# Worst power map under a flux cap

## Setting and premises

- A programmable heater array covers part of the top face of a silicon test die. The controller chooses the surface flux map $q(\mathbf r)$.
- Total power: $\int q\,dA = P$. Local limits: $0\le q\le q_{\max}$. The map vanishes outside some bounded region.
- The thick die is modelled as a half-space $z\ge 0$ with constant conductivity $k$, in steady state. Heat enters through the heaters, no heat leaves through the top face, and the temperature rise $\theta$ tends to zero far away.
- The array is treated as continuous: any map within the limits is allowed. A pixelated map is checked further down.
- A sensor on the top face reports the mean of $\theta$ over a disc of radius $b$.
- Question: how large can the peak of $\theta$ be, over all allowed maps?

Data: $P$ = 10 W, $q_{\max}$ = 10 W/mm², $b$ = 1 mm. For silicon, $k$ = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated).

**Kernel.** Power $P$ entering at one surface point spreads over hemispheres of area $2\pi s^2$. Hence $-k\,d\theta/ds = P/(2\pi s^2)$, and with $\theta\to0$ far away

$$\theta(s)=\frac{P}{2\pi k s}.$$

Superposition gives, for a surface point $\mathbf r_0$,

$$\theta(\mathbf r_0)=\frac{1}{2\pi k}\int\frac{q(\mathbf r)}{|\mathbf r-\mathbf r_0|}\,dA. \tag{1}$$

## Wrong attempt

**This attempt is wrong, and so is its answer.**

- **L1.** A higher cap allows more maps, so the worst peak cannot fall when $q_{\max}$ rises. A limit $q_{\max}\to\infty$ at fixed $P$ would therefore bound the peak for every finite cap.
- **L2.** In that limit, shrink a uniform disc of power $P$ onto the hot point. At each fixed distance $s>0$ the field tends to $P/(2\pi k s)$.
- **L3.** The kernel $1/s$ is integrable in the plane, so the peak settles at a finite value. That value is the mean of the limiting field over the sensor disc:

$$\frac{1}{\pi b^2}\int_0^b\frac{P}{2\pi k s}\,2\pi s\,ds=\frac{P}{\pi k b}.$$

- **L4.** Conclusion: $\theta_{\text{peak}}\le P/(\pi k b)$ for every map of power $P$, whatever the cap.

With the data this claims a ceiling of 24.5 K. **Wrong answer.**

## Symptom

**One allowed map breaks the ceiling.** Run a uniform disc at the cap. Its radius follows from the power:

$$\pi a^2 q_{\max}=P,\qquad a=\sqrt{\frac{P}{\pi q_{\max}}}.$$

Here $a$ = 0.564 mm. Equation (1) at the centre gives

$$\theta(0)=\frac{1}{2\pi k}\int_0^a\frac{q_{\max}}{s}\,2\pi s\,ds=\frac{q_{\max}a}{k}.$$

This is 43.4 K, above the claimed ceiling of 24.5 K. The map has the right power and respects the cap, so the ceiling is false.

**The answer depends on the wrong thing.** The radius $b$ describes the sensor. It appears in no constraint on $q$ and not in (1). Halving $b$ doubles the claimed ceiling while the set of maps and their temperature fields stay the same. A bound on the peak that is the best possible cannot do that.

## Faulty line

The fault is **L3**. L1 holds because the sets of allowed maps are nested. L2 holds as well: for a disc of radius $a<s$, every source point lies between $s-a$ and $s+a$ from the observer, so

$$\frac{P}{2\pi k(s+a)}\le\theta(s)\le\frac{P}{2\pi k(s-a)},$$

and both sides tend to $P/(2\pi k s)$ as $a\to0$.

L3 makes two errors.

1. **Integrability is used without a bound on $q$.** Split (1) at a distance $\delta$ from the hot point. The near part of the integral is at most $2\pi\delta\,q_{\max}$. The far part is at most $P/\delta$. So

$$\theta\le\frac{1}{2\pi k}\left(2\pi\delta\,q_{\max}+\frac{P}{\delta}\right).$$

   The best choice $\delta=\sqrt{P/(2\pi q_{\max})}$ gives $\theta\le\sqrt{2Pq_{\max}/\pi}\,/k$. The integrable kernel does yield a finite bound, but the bound contains $q_{\max}$ and grows with it.

2. **A mean replaces a peak.** The mean over a fixed disc has a finite limit. The peak of the shrinking disc is $q_{\max}a/k=P/(\pi k a)$, which grows without limit as $a\to0$.

## Mended derivation

**Step 1: the peak lies on the surface.** At depth $z$ the kernel in (1) becomes $1/\sqrt{s^2+z^2}\le 1/s$, where $s$ is the lateral distance. Since $q\ge0$, no point below the surface is hotter than the surface point above it.

**Step 2: fix the hot point.** Put the origin at any surface point. Let $s$ be the distance from it and take $a$ from $\pi a^2q_{\max}=P$. Define the candidate

$$q^*(\mathbf r)=\begin{cases}q_{\max}, & s<a\\ 0, & s>a.\end{cases}$$

It carries power $P$ and respects the cap.

**Step 3: compare with any rival.** Let $q$ be any allowed map. Consider

$$J=\int (q^*-q)\left(\frac1s-\frac1a\right)dA.$$

- For $s<a$: $q^*-q=q_{\max}-q\ge0$ and $1/s-1/a>0$.
- For $s>a$: $q^*-q=-q\le0$ and $1/s-1/a<0$.

The integrand is nowhere negative, so $J\ge0$. Both maps carry power $P$, so the term with the constant $1/a$ integrates to zero. What remains is

$$\int\frac{q^*}{s}\,dA\ \ge\ \int\frac{q}{s}\,dA .$$

Moving power from outside the disc to free capacity inside it raises the temperature at the origin.

**Step 4: evaluate.** The candidate gives $q_{\max}a/k$ at the origin. Inserting $a$,

$$\boxed{\;\theta_{\text{peak}}\le\frac1k\sqrt{\frac{P\,q_{\max}}{\pi}}\;} \tag{2}$$

The right side does not depend on which surface point was chosen, so (2) bounds the whole field. The disc attains it at its centre.

**Step 5: equality.** $J=0$ requires $q=q^*$ except on a set of zero area. For a given hot point, the uniform disc at the cap is therefore the unique worst map up to such sets.

**Step 6: remove the cap.** At fixed $P$ the right side of (2) grows as $\sqrt{q_{\max}}$, and the disc attains it at each cap. To reach any chosen rise $\Theta$, set

$$q_{\max}=\frac{\pi k^2\Theta^2}{P}. \tag{3}$$

So fixed power alone gives no finite bound on the peak in this model.

## What the wrong formula does bound

The expression $P/(\pi k b)$ is a correct bound on the **sensor reading**. Exchange the order of integration in the mean of (1) over the sensor disc:

$$\bar\theta=\frac{1}{\pi b^2}\int q(\mathbf r')\,\Phi(\mathbf r')\,dA',\qquad \Phi(\mathbf r')=\frac{1}{2\pi k}\int_{\text{sensor}}\frac{dA}{|\mathbf r-\mathbf r'|}.$$

$\Phi$ is the rise at $\mathbf r'$ produced by unit flux over the sensor disc. Steps 2 to 4, applied to unit flux on area $\pi b^2$, give $\Phi\le b/k$. Hence $\bar\theta\le P/(\pi k b)$ for every map, with or without a cap.

**Reading for the worst map.** For $\mathbf r'$ at distance $r<b$ from the sensor centre, use polar coordinates about $\mathbf r'$. The factor $1/|\mathbf r-\mathbf r'|$ cancels the radial area factor, leaving the distance to the rim in direction $\varphi$:

$$\int_{\text{sensor}}\frac{dA}{|\mathbf r-\mathbf r'|}=\int_0^{2\pi}\left(-r\cos\varphi+\sqrt{b^2-r^2\sin^2\varphi}\right)d\varphi=4b\,E\!\left(\frac{r^2}{b^2}\right).$$

Here $E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\,d\varphi$. Thus $\Phi=(2b/\pi k)\,E(r^2/b^2)$. For a heated disc concentric with the sensor and $\mu=a^2/b^2\le1$, the substitution $m=r^2/b^2$ gives

$$\bar\theta=\frac{P}{\pi k b}\;\frac1\mu\int_0^\mu\frac{2}{\pi}E(m)\,dm .$$

With the data the sensor reads 23.5 K while the centre of the disc is at 43.4 K. The reading respects the ceiling of L4; the peak does not.

## Size of the error

At the given cap:

| Quantity | Value |
|---|---|
| Disc radius $a$ | 0.564 mm |
| Claimed ceiling $P/(\pi k b)$ | 24.5 K |
| Worst peak from (2) | 43.4 K |
| Shortfall of the claim | 18.9 K |
| Worst peak / claimed ceiling | 1.77 |

The ratio has a closed form:

$$\frac{q_{\max}a/k}{P/(\pi k b)}=\frac{\pi a\,b\,q_{\max}}{P}=\frac{b}{a}.$$

The claim is too low when the disc is smaller than the sensor. The two values agree at $a=b$, that is at the cap $P/(\pi b^2)$ = 3.18 W/mm². Below this cap the claimed number exceeds the worst peak.

Now hold $P$ and $b$ and change the cap in steps of a factor 4:

| $q_{\max}$ (W/mm²) | $a$ (mm) | Worst peak (K) | Claimed ceiling (K) | Ratio |
|---|---|---|---|---|
| 2.50 | 1.13 | 21.7 | 24.5 | 0.886 |
| 10 | 0.564 | 43.4 | 24.5 | 1.77 |
| 40 | 0.282 | 86.8 | 24.5 | 3.54 |
| 160 | 0.141 | 174 | 24.5 | 7.09 |

Each step halves the radius and doubles the worst peak. The claimed ceiling stays put, so its error has no upper limit.

The worst peak from (2) is compared with the claimed ceiling $P/(\pi k b)$ as the cap varies, with $P$ = 10 W, $b$ = 1 mm and $k$ = 130 W/(m K) held fixed. The curves cross at 3.18 W/mm², where $a=b$. Above this cap the worst peak keeps rising, while the claimed ceiling stays at 24.5 K.

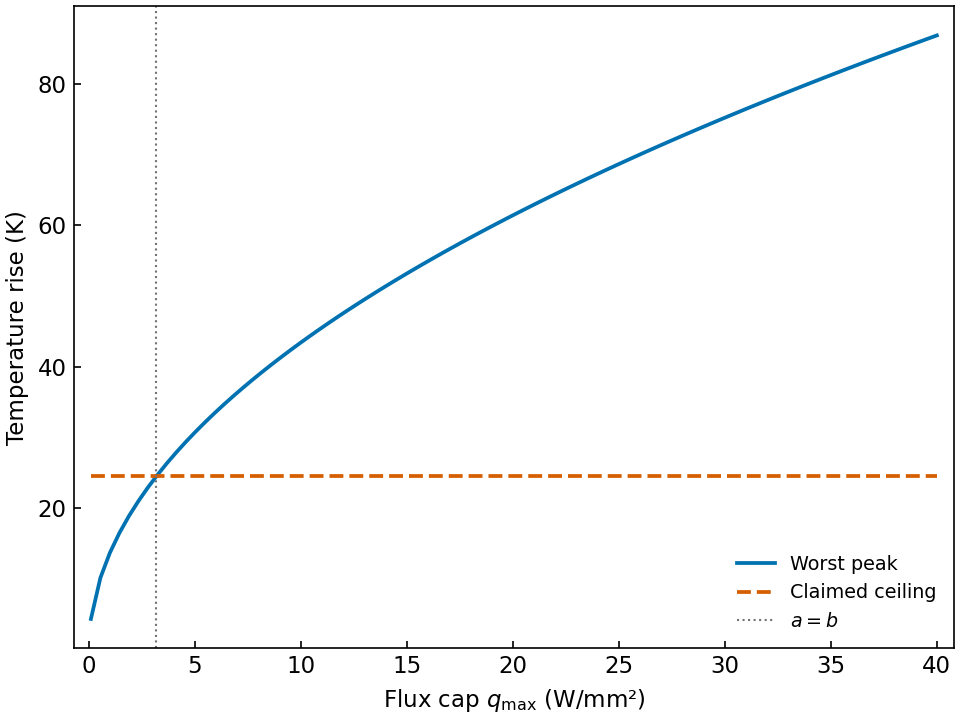

## Rival maps as checks

Each rival below has the same $P$ and the same $q_{\max}$. Each must stay below (2).

**Square block of pixels.** Let the array have square pixels of pitch 0.05 mm. A square block at the cap has side $L=\sqrt{P/q_{\max}}$ = 1 mm, which is 20 pixels along each edge. In polar coordinates about its centre, eight equal triangles give

$$\int_{\text{square}}\frac{dA}{s}=8\int_0^{\pi/4}\frac{L}{2\cos\varphi}\,d\varphi=4L\ln(1+\sqrt2).$$

The centre rise is $(2q_{\max}L/\pi k)\ln(1+\sqrt2)$, or 43.2 K. Relative to (2) this is

$$\frac{2\ln(1+\sqrt2)}{\sqrt\pi},$$

which equals 0.9945. The pixelated array can thus reach this fraction of the bound with a plain square.

**Gaussian map.** Take $q=q_{\max}e^{-s^2/w^2}$. Its power is $\pi w^2q_{\max}$, so $w=a$. The centre rise is

$$\frac{q_{\max}}{k}\int_0^\infty e^{-s^2/a^2}\,ds=\frac{\sqrt\pi}{2}\,\frac{q_{\max}a}{k}.$$

The fraction of the bound is $\sqrt\pi/2$, or 0.886. The tail outside $s=a$ carries power that would heat the centre more if it were moved inside.

## When fixed power does give a finite bound

Add a premise: no heater lies within distance $g$ of one chosen point. Ask for the largest rise **at that point**, not for the peak of the whole field.

Every source now has $s\ge g$, so (1) gives at once

$$\theta(0)\le\frac{P}{2\pi k g}$$

for every cap. The stand-off supplies the length that fixed power lacks.

With a finite cap, the comparison of Step 3 applies to the region $s>g$. The worst map fills the ring $g<s<R$ with $\pi(R^2-g^2)q_{\max}=P$. Hence

$$\theta(0)=\frac{q_{\max}}{k}\left(\sqrt{g^2+\frac{P}{\pi q_{\max}}}-g\right).$$

For $g=0$ this returns (2). For $g>0$ it tends to $P/(2\pi k g)$ as $q_{\max}\to\infty$. With $g$ = 0.2 mm, the value at the given cap is 30.7 K and the limit is 61.2 K.

## Problems

**1. Choose the cap.** The allowed peak rise is 30 K at the given power. Which cap guarantees it for every map?

*Answer.* Equation (3) gives $q_{\max}$ = 4.78 W/mm². A higher cap would admit a disc that exceeds the allowed rise.

**2. Power or flux?** Compare halving $P$ at fixed $q_{\max}$ with halving $q_{\max}$ at fixed $P$.

*Answer.* Equation (2) depends on the product $Pq_{\max}$. Both actions lower the worst peak by the factor $\sqrt2$.

**3. Rim of the worst disc.** Find the rise at $s=a$ relative to the centre.

*Answer.* The ray formula with $b$ replaced by $a$ gives $\theta(r)=(2q_{\max}a/\pi k)\,E(r^2/a^2)$ for $r<a$. By continuity it holds at the rim, where $E(1)=1$. The ratio to the centre is $2/\pi$, so the rim rises by 27.6 K.